# Differential linearisation of a resonant-beam accelerometer

**Result.** Two matched beams carry opposite axial loads, so that their frequencies are $f_1=f_0\sqrt{1+s}$ and $f_2=f_0\sqrt{1-s}$, with $s$ proportional to the acceleration $a$ and $|s|<1$. Then

$$\Delta f=f_1-f_2=f_0\left(s+\frac{s^3}{8}+\frac{7s^5}{128}+\dots\right).$$

The quadratic term cancels. Relative to the slope at $a=0$, the ratio $\Delta f/a$ is too large by $s^2/8$ to leading order, and the local slope $d\Delta f/da$ by $3s^2/8$.

**Conventions.** Axial load $N$ is positive in tension. Positive $a$ stretches fork 1 and compresses fork 2. The *secant* scale factor is $\Delta f/a$, the *incremental* one is $d\Delta f/da$, and both errors are relative to their common limit at $a=0$. The acceleration varies slowly compared with every resonance of the structure, so loads follow from static balance.

Each problem below gives its answer first and the proof after it.

## Problem 1. Frequency of a loaded tine

A uniform tine of length $L$, bending stiffness $EI$ and mass per length $\mu$ is clamped at both ends and carries a constant axial load $N$. Find its frequency when the vibration keeps the fixed shape $\varphi(x)=\tfrac12[1-\cos(2\pi x/L)]$.

**Answer.**

$$f=f_0\sqrt{1+\frac{N}{N_E}},\qquad N_E=\frac{4\pi^2EI}{L^2},\qquad f_0=\frac{1}{2\pi}\left(\frac{2\pi}{L}\right)^2\sqrt{\frac{EI}{3\mu}} .$$

**Proof.** The shape satisfies the clamped conditions, since $\varphi$ and $\varphi'$ vanish at $x=0$ and $x=L$. Let the deflection be $u(x,t)=Q(t)\varphi(x)$, small enough for energies quadratic in $Q$.

Bending stores the energy $\tfrac12EI\,Q^2\int\varphi''^2dx$. The deflection draws the ends together by $\tfrac12Q^2\int\varphi'^2dx$, and against a constant tension $N$ this costs the energy $\tfrac12NQ^2\int\varphi'^2dx$. The kinetic energy is $\tfrac12\mu\dot Q^2\int\varphi^2dx$. These three terms describe a harmonic oscillator with

$$\omega^2=\frac{EI\int_0^L\varphi''^2dx+N\int_0^L\varphi'^2dx}{\mu\int_0^L\varphi^2dx}.$$

With $k=2\pi/L$ the integrals are

$$\int_0^L\varphi''^2dx=\frac{k^4L}{8},\qquad \int_0^L\varphi'^2dx=\frac{k^2L}{8},\qquad \int_0^L\varphi^2dx=\frac{3L}{8}.$$

Hence

$$\omega^2=\frac{k^4EI}{3\mu}\left(1+\frac{N}{k^2EI}\right),$$

and $k^2EI=N_E$. Division of $\omega$ by $2\pi$ gives the answer.

The load $N_E$ is the Euler buckling load of the clamped column: the shape $\varphi$ solves $EI\varphi''''+N_E\varphi''=0$. The model frequency therefore falls to zero at $N=-N_E$, and the condition $|N|<N_E$ keeps both the stretched and the compressed tine stable. $\blacksquare$

## Problem 2. From acceleration to the load parameter

A proof mass $m$ hangs between two matched double-ended tuning forks. One microlever leads to each fork. Its input arm has length $l_{\rm in}$, its output arm $l_{\rm out}$, and $r=l_{\rm in}/l_{\rm out}$. Each fork has two equal tines of rectangular section, with width $w$ in the bending direction and thickness $t$. Find $s=N/N_E$ for a tine of fork 1.

The levers are rigid and massless, their pivots exert no restoring torque, and the suspension of the mass takes no share of the force along the sensitive axis.

**Answer.**

$$N=\frac{r\,m\,a}{4},\qquad s=\frac{3\,r\,m\,L^2}{4\pi^2E\,t\,w^3}\,a .$$

In fork 2 the parameter is $-s$.

**Proof.** Accelerating the mass takes a force of magnitude $ma$, which the two levers supply. Both lever inputs move by the same distance as the mass. The matched forks have the same axial stiffness, so each lever input carries $ma/2$.

The moments about a pivot balance when $F_{\rm in}l_{\rm in}=F_{\rm out}l_{\rm out}$. The fork therefore receives $F_{\rm out}=r\,ma/2$. Its two equal tines act in parallel and share this force equally, which gives $N=rma/4$ in each tine. The levers are arranged so that the same motion of the mass pulls on fork 1 and pushes on fork 2; the loads are equal and opposite.

For bending across the width, $I=tw^3/12$. Insertion in $N_E$ from Problem 1 gives

$$s=\frac{rma}{4}\cdot\frac{L^2}{4\pi^2E}\cdot\frac{12}{tw^3},$$

which is the stated expression. $\blacksquare$

## Problem 3. The frequency difference

Let $D(s)=\Delta f/f_0=\sqrt{1+s}-\sqrt{1-s}$. Find its series, a closed form that shows its size, and a bound on what remains after the cubic term for $0\le s\le1$.

**Answer.**

$$D=s+\frac{s^3}{8}+\frac{7s^5}{128}+\dots,\qquad D=s\sqrt{\frac{2}{1+\sqrt{1-s^2}}},$$

$$0\le D-s-\frac{s^3}{8}\le\left(\sqrt2-\frac98\right)s^5 .$$

**Proof.** The binomial series is

$$\sqrt{1+s}=1+\frac s2-\frac{s^2}{8}+\frac{s^3}{16}-\frac{5s^4}{128}+\frac{7s^5}{256}-\dots$$

Changing the sign of $s$ leaves the even terms as they are and reverses the odd ones. Subtraction removes the even terms and doubles the odd ones.

For the closed form, square $D$:

$$D^2=2-2\sqrt{1-s^2}=\frac{2s^2}{1+\sqrt{1-s^2}} .$$

The second step multiplies numerator and denominator by $1+\sqrt{1-s^2}$. For $s\ge0$ the root with $D\ge0$ applies.

For the bound, write the binomial coefficient as

$$\binom{1/2}{j}=\frac{1}{j!}\cdot\frac12\left(-\frac12\right)\left(-\frac32\right)\cdots\left(\frac12-j+1\right).$$

It has $j-1$ negative factors, so it is positive for odd $j$. All coefficients of $D$ are thus positive. Those from $s^5$ onward add up to $D(1)-1-\tfrac18=\sqrt2-\tfrac98$. For $0\le s\le1$ each power beyond the fifth is at most $s^5$, and the bound follows. $\blacksquare$

## Problem 4. Three measures of the remaining nonlinearity

Find the leading secant and incremental errors. Then find the straight line through the origin that keeps the largest deviation over $|s|\le S$ as small as possible, with $D$ taken to cubic order.

**Answer.**

| Measure | Leading value |
|---|---|
| secant error, $D/s-1$ | $s^2/8$ |
| incremental error, $dD/ds-1$ | $3s^2/8$ |
| largest deviation from the best line, divided by $S$ | $S^2/32$ |

The best line is $D_{\rm fit}=(1+3S^2/32)\,s$.

**Proof.** Since $s$ is proportional to $a$, the relative errors in $a$ equal those in $s$. Division of the series of Problem 3 by $s$ gives the first row, and differentiation gives the second.

For the third row let the line be $(1+c)s$. The deviation is $e(s)=s^3/8-cs$, an odd function, so it suffices to study $0\le s\le S$. Choose $c=3S^2/32$. The derivative $3s^2/8-c$ vanishes at $s=S/2$, and

$$e(S/2)=\frac{S^3}{64}-\frac{3S^3}{64}=-\frac{S^3}{32},\qquad e(S)=\frac{S^3}{8}-\frac{3S^3}{32}=+\frac{S^3}{32}.$$

The largest magnitude is therefore $S^3/32$. Any other slope adds to $e$ a term proportional to $s$, which has the same sign at $S/2$ and at $S$. A positive term raises $|e(S)|$, and a negative one raises $|e(S/2)|$. No other slope does better. $\blacksquare$

## Problem 5. When the tine changes its shape under load

Problem 1 held the shape fixed. Let the clamped tine now take its true lowest symmetric mode at each load. Which parts of the result survive?

**Answer.** The even terms still cancel. If $\sigma$ denotes the linear term of $\Delta f/f_0$, where $f_0$ is now the true unloaded frequency, then

$$\frac{\Delta f}{f_0}=\sigma+c_3\sigma^3+\dots,\qquad c_3=\ $$ 0.14.

This coefficient is larger than the value 1/8 of the fixed shape.

**Proof.** Let $n=NL^2/(EI)$, and let $F(n)$ be the frequency of either tine. For matched tines $\Delta f=F(n)-F(-n)$. This function is odd in $n$ whatever the form of $F$, so its power series has no even terms. The square-root law fixes the cubic coefficient, not the cancellation.

To find $c_3$, measure $\xi=x/L$ from the middle of the tine. The mode obeys

$$\psi''''-n\psi''=\Omega^2\psi,\qquad \omega=\frac{\Omega}{L^2}\sqrt{\frac{EI}{\mu}} .$$

A symmetric solution is $\psi=A\cosh p\xi+B\cos q\xi$ with $p^2=q^2+n$ and $\Omega=pq$. The conditions $\psi=\psi'=0$ at $\xi=\tfrac12$ have a nonzero solution when

$$p\tanh\frac p2+q\tan\frac q2=0 .$$

For the small loads used here, the lowest root lies in $\pi<q<2\pi$. Numerical roots at $n=0,\pm1,\pm2$ give $D_1$ and $D_2$, the values of $\Delta f/f_0$ at $n=1$ and $n=2$. With $\sigma_1$ the linear term at $n=1$, the series through third order reads

$$D_1=\sigma_1+c_3\sigma_1^3,\qquad D_2=2\sigma_1+8c_3\sigma_1^3 .$$

Therefore

$$\sigma_1=\frac{8D_1-D_2}{6},\qquad c_3=\frac{D_2-2D_1}{6\sigma_1^3},$$

which yields the number in the answer and $\sigma_1=$ 0.02458.

An independent route confirms $\sigma_1$. The Rayleigh quotient $\Omega^2=(\int\psi''^2d\xi+n\int\psi'^2d\xi)/\int\psi^2d\xi$ is stationary at the true mode, so at $n=0$

$$\frac{d\ln\Omega^2}{dn}=\frac{\int\psi'^2d\xi}{\int\psi''^2d\xi}=\sigma_1 .$$

Here the integrals use the unloaded mode. At zero load the fixed shape of Problem 1 gives $\Omega=4\pi^2/\sqrt3$, which exceeds the true value by 1.9 percent. $\blacksquare$

## Problem 6. Common load and mismatch

Return to the square-root law.

(a) Both forks also carry the same load $pN_E$ per tine, with $|s|<1+p$. Find the slope, the secant error and a combination of the two frequencies that is linear in $s$.

(b) Without the common load, let the forks differ: the unloaded frequencies are $f_0(1\pm\delta/2)$ and the load parameters $s(1+\eta/2)$ and $-s(1-\eta/2)$. Find $\Delta f$ through second order in $s$.

**Answer.** (a)

$$\Delta f=\frac{f_0}{\sqrt{1+p}}\left[s+\frac{s^3}{8(1+p)^2}+\dots\right],\qquad f_1^2-f_2^2=2f_0^2s .$$

(b)

$$\frac{\Delta f}{f_0}=\delta+\left(1+\frac{\delta\eta}{4}\right)s-\frac18\left(\delta+2\eta+\frac{\delta\eta^2}{4}\right)s^2+\dots$$

**Proof.** (a) Write $1+p\pm s=(1+p)(1\pm s')$ with $s'=s/(1+p)$. Then $\Delta f=f_0\sqrt{1+p}\,D(s')$, and the series of Problem 3 gives the first formula. A common load changes the scale factor but creates no even term. The squares are $f_{1,2}^2=f_0^2(1+p\pm s)$, and their difference contains neither $p$ nor a higher power of $s$. In the square-root model this combination is linear throughout the stable range.

(b) Expand each square root through second order. The constant terms give $(1+\delta/2)-(1-\delta/2)=\delta$. The linear terms give

$$\frac s2\left[\left(1+\frac\delta2\right)\left(1+\frac\eta2\right)+\left(1-\frac\delta2\right)\left(1-\frac\eta2\right)\right]=s\left(1+\frac{\delta\eta}{4}\right).$$

The quadratic terms give

$$-\frac{s^2}{8}\left[\left(1+\frac\delta2\right)\left(1+\frac\eta2\right)^2-\left(1-\frac\delta2\right)\left(1-\frac\eta2\right)^2\right],$$

and the bracket equals $\delta+2\eta+\delta\eta^2/4$.

To first order in the mismatches, the restored quadratic term has the magnitude $|\delta+2\eta|s^2/8$. It equals the matched cubic term $|s|^3/8$ at $|s|=|\delta+2\eta|$. Below that load the mismatch term is the larger of the two; above it the cubic term is. $\blacksquare$

## Problem 7. Silicon tuning forks with microlevers

Apply the result to silicon forks with tines along $[110]$ at $a=$ 1000 m/s². The model has these assumed parameters: tine length 300 µm, width 4 µm, thickness 20 µm, density 2300 kg/m³, proof mass 5 × 10⁻⁸ kg and lever ratio 20. The elastic constants are compiled values (Oses 2018): $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa.

Find the frequencies and the errors. Find also the acceleration at which the secant error reaches 0.01 percent.

**Answer.** The load parameter is $s=$ 0.0316, and the difference frequency is 12616.6 Hz. Its secant error is 0.0125 percent. The limit of 0.01 percent is reached at 894 m/s².

**Proof.** *Young's modulus.* A uniaxial stress $\tau$ along $[110]$ has the crystal-axis components $\tau_{xx}=\tau_{yy}=\tau_{xy}=\tau/2$. With the compliances $S_{ij}$ the strains are

$$\epsilon_{xx}=\epsilon_{yy}=\frac{(S_{11}+S_{12})\tau}{2},\qquad \epsilon_{xy}=\frac{S_{44}\tau}{4}.$$

The strain along the tine is $\tfrac12(\epsilon_{xx}+\epsilon_{yy})+\epsilon_{xy}$. For a cubic crystal $S_{11}+S_{12}=C_{11}/[(C_{11}-C_{12})(C_{11}+2C_{12})]$ and $S_{44}=1/C_{44}$. Hence

$$\frac1E=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac{1}{4C_{44}},$$

which gives $E=$ 169.0 GPa. The tine is treated as a slender beam with free side faces, so this modulus governs its bending.

*Load and frequencies.* Problem 1 with $\mu=\rho wt$ gives $N_E=$ 0.00791 N and $f_0=$ 398.9044 kHz. Problem 2 gives a tine load of 2.50 × 10⁻⁴ N. The ratio of the loads is the stated $s$; it is below 1, so the compressed tines are stable. The remaining values follow from the square-root law.

| Quantity | Value |
|---|---|
| stretched fork, $f_1$ | 405.1628 kHz |
| compressed fork, $f_2$ | 392.5462 kHz |
| difference, $\Delta f$ | 12616.6 Hz |
| linear term, $f_0s$ | 12615.1 Hz |
| cubic term, $f_0s^3/8$ | 1.58 Hz |

*Gain over a single fork.* The signal $f_1-f_0$ has the linear term $f_0s/2$ and the leading relative error $-s/4$. Its full secant error here is −0.778 percent. In leading order the single-fork error exceeds the differential one in magnitude by the factor $2/s$, which is 63.2.

*Calibrated line.* For a range that ends at this acceleration in both directions, the best line of Problem 4 leaves a largest deviation $f_0s^3/32$, or 0.394 Hz.

*Acceleration limit.* Set $s^2/8=\varepsilon$, where $\varepsilon$ is the permitted error. Then $s=\sqrt{8\varepsilon}$, and the proportionality of $s$ to $a$ gives the limit in the answer.

How much range does the difference frequency gain over a single fork at the same permitted error? The plot shows the magnitudes of both secant errors from the square-root law against the acceleration, with the tine dimensions, material, proof mass and lever ratio held at the values of this problem. The single fork reaches the limit of 0.01 percent already near 13 m/s², the difference only near 894 m/s², although its error rises more steeply.

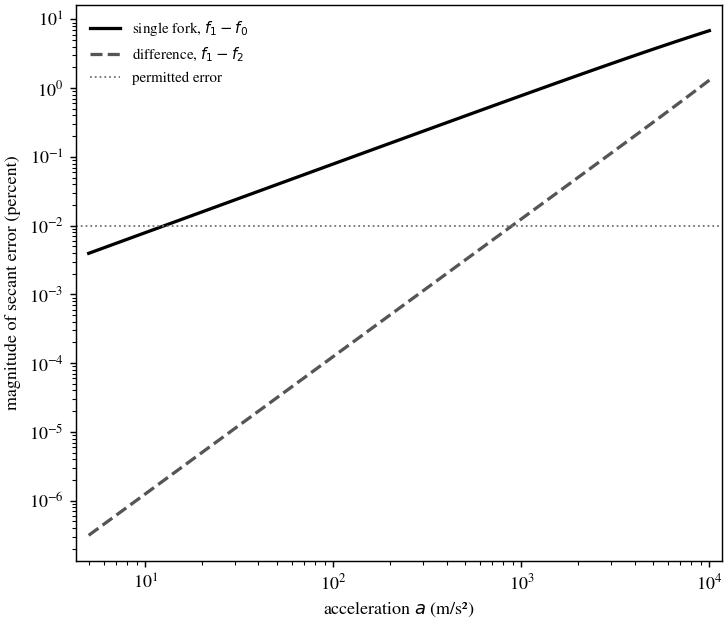

*True clamped mode.* The same load corresponds to $n=4\pi^2s$. Solving the mode condition of Problem 5 at $\pm n$ gives a secant error of 0.0135 percent, in place of the fixed-shape value.

*Mismatch.* Let the forks have the assumed mismatches $\delta=$ 1 percent and $\eta=$ 1 percent. The quadratic term of Problem 6 then contributes −1.50 Hz, and the zero-acceleration offset is 3990 Hz.

*Common load.* For matched forks an assumed common load of $p=$ 1 percent of $N_E$ changes the slope at $a=0$ by −0.496 percent. The combination $(f_1^2-f_2^2)/(2f_0^2)$ still returns the $s$ stated above. Within the square-root model it removes both the cubic error and the dependence on the common load. $\blacksquare$